# Inactive surface fraction from a potential and a growth rate

An electroless copper bath offers two easy measurements: the open-circuit potential, from a voltmeter, and the growth rate, from the gain in mass. Made both in the bath and in a reference bath that differs only in having no inactivation, they give a third quantity: the fraction $P$ of surface sites that have become inactive. The curves are time integrations of a mean-field site model in which the reductant and the copper share one set of sites. Its rate constants were chosen to give realistic plating rates, not measured on copper.

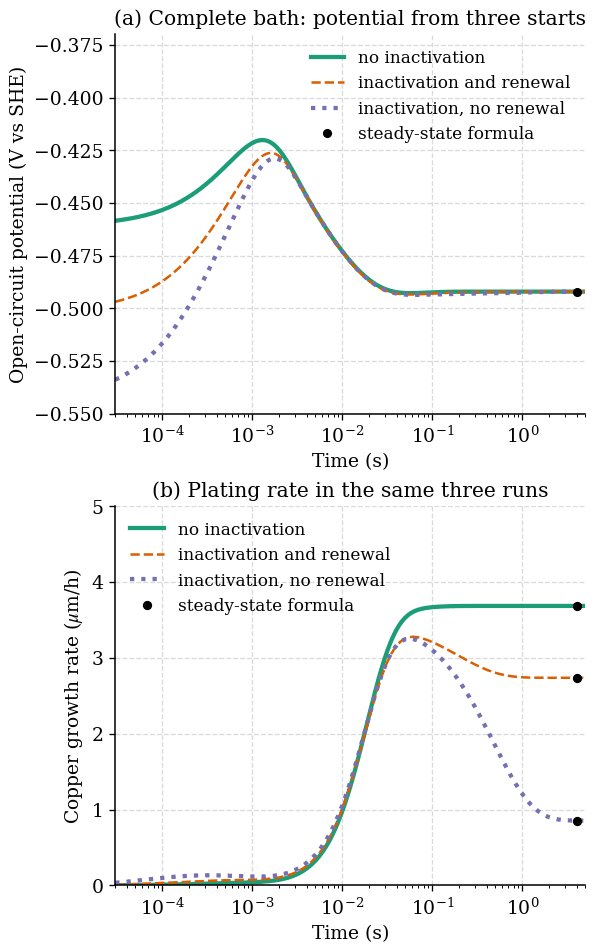

**What the potential supplies.** Follow the three curves in (a) to the black dot. They end at one potential, so the potential-dependent rate constants are the same in all three runs. In the steady state, the sites holding reductant or copper intermediate then stand in the same proportion to the free sites. Inactivation shrinks all these working populations by one common factor, and the growth rate $v$ shrinks with them. With $v_0$ the growth rate in the reference bath,

$$P = 1-\frac{v}{v_0}.$$

**What the growth rates supply.** At the black dots in (b), the solid curve, which is the reference, gives $v_0 = 3.70 \pm 0.05$ µm/h and the dashed one $v = 2.75 \pm 0.05$ µm/h. Hence

$$P = 1-\frac{2.75}{3.70} = 0.26.$$

Pushing both readings to their opposite limits gives 0.23 and 0.28, so $P = 0.26 \pm 0.02$ (rounded). About a quarter of the surface is inactive, even though growth keeps renewing it.

Put the dotted plateau through the same division: without renewal, more than three quarters of the surface is inactive, and the voltmeter still shows no difference. Both partial currents scale with the same free fraction, which therefore cancels from the charge balance that sets the potential.

**What the estimate rests on.** In the laboratory, $v_0$ must be measured with the inactivating species left out and all else equal. If that species also slowed both reactions equally, the rate would fall further at an unchanged potential. Reading the whole loss as inactive area requires that the rate constants themselves have not changed.